**Prediction:** heat the electrons from 3 to 6 eV, keep the density at the sheath edge fixed, and the electrical pull on a wall 60 V below that edge rises by only about a sixth.

The curves describe a collisionless argon sheath with Boltzmann electrons and cold ions entering at the Bohm speed. Both charge densities then depend on the potential drop only through its ratio to the electron temperature, so doubling the temperature stretches panel (a) twofold along the voltage axis and leaves its heights alone.

The pull per area is the grey area between the sheath edge and the wall's drop (1 mC/m³ × 1 V = 1 mPa). The new area up to 60 V is therefore twice the present area up to 30 V. Read the blue curve in panel (b) at 30 V and double it to get the new pull in mPa.

The same construction at 20 V, starting from the blue curve at 10 V, predicts a *weaker* pull than now: about 39 mPa against 43. The stretched grey band opens more slowly near the edge, and only beyond about 28 V has its thicker tail repaid the lost area. Even at 6 eV, under 4% of the electrons heading for the wall can cross 20 V, so their loss barely alters the comparison.

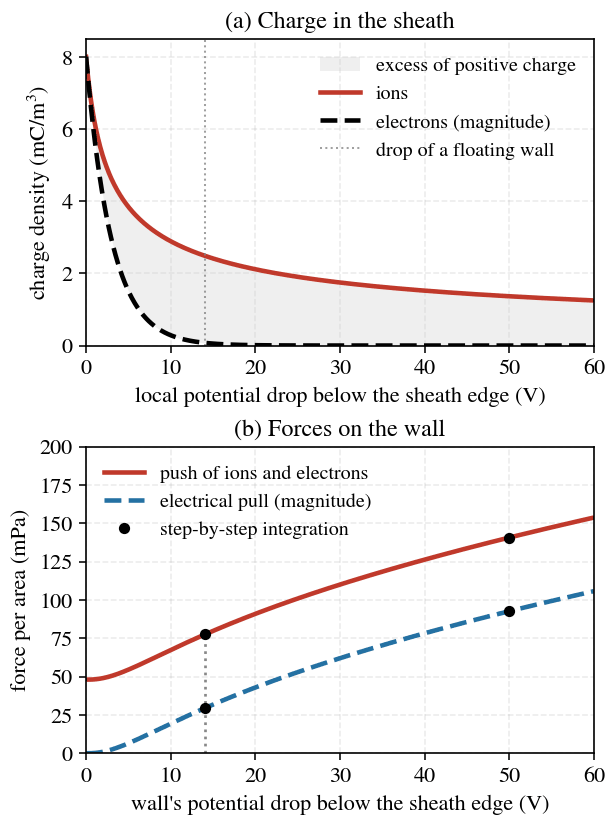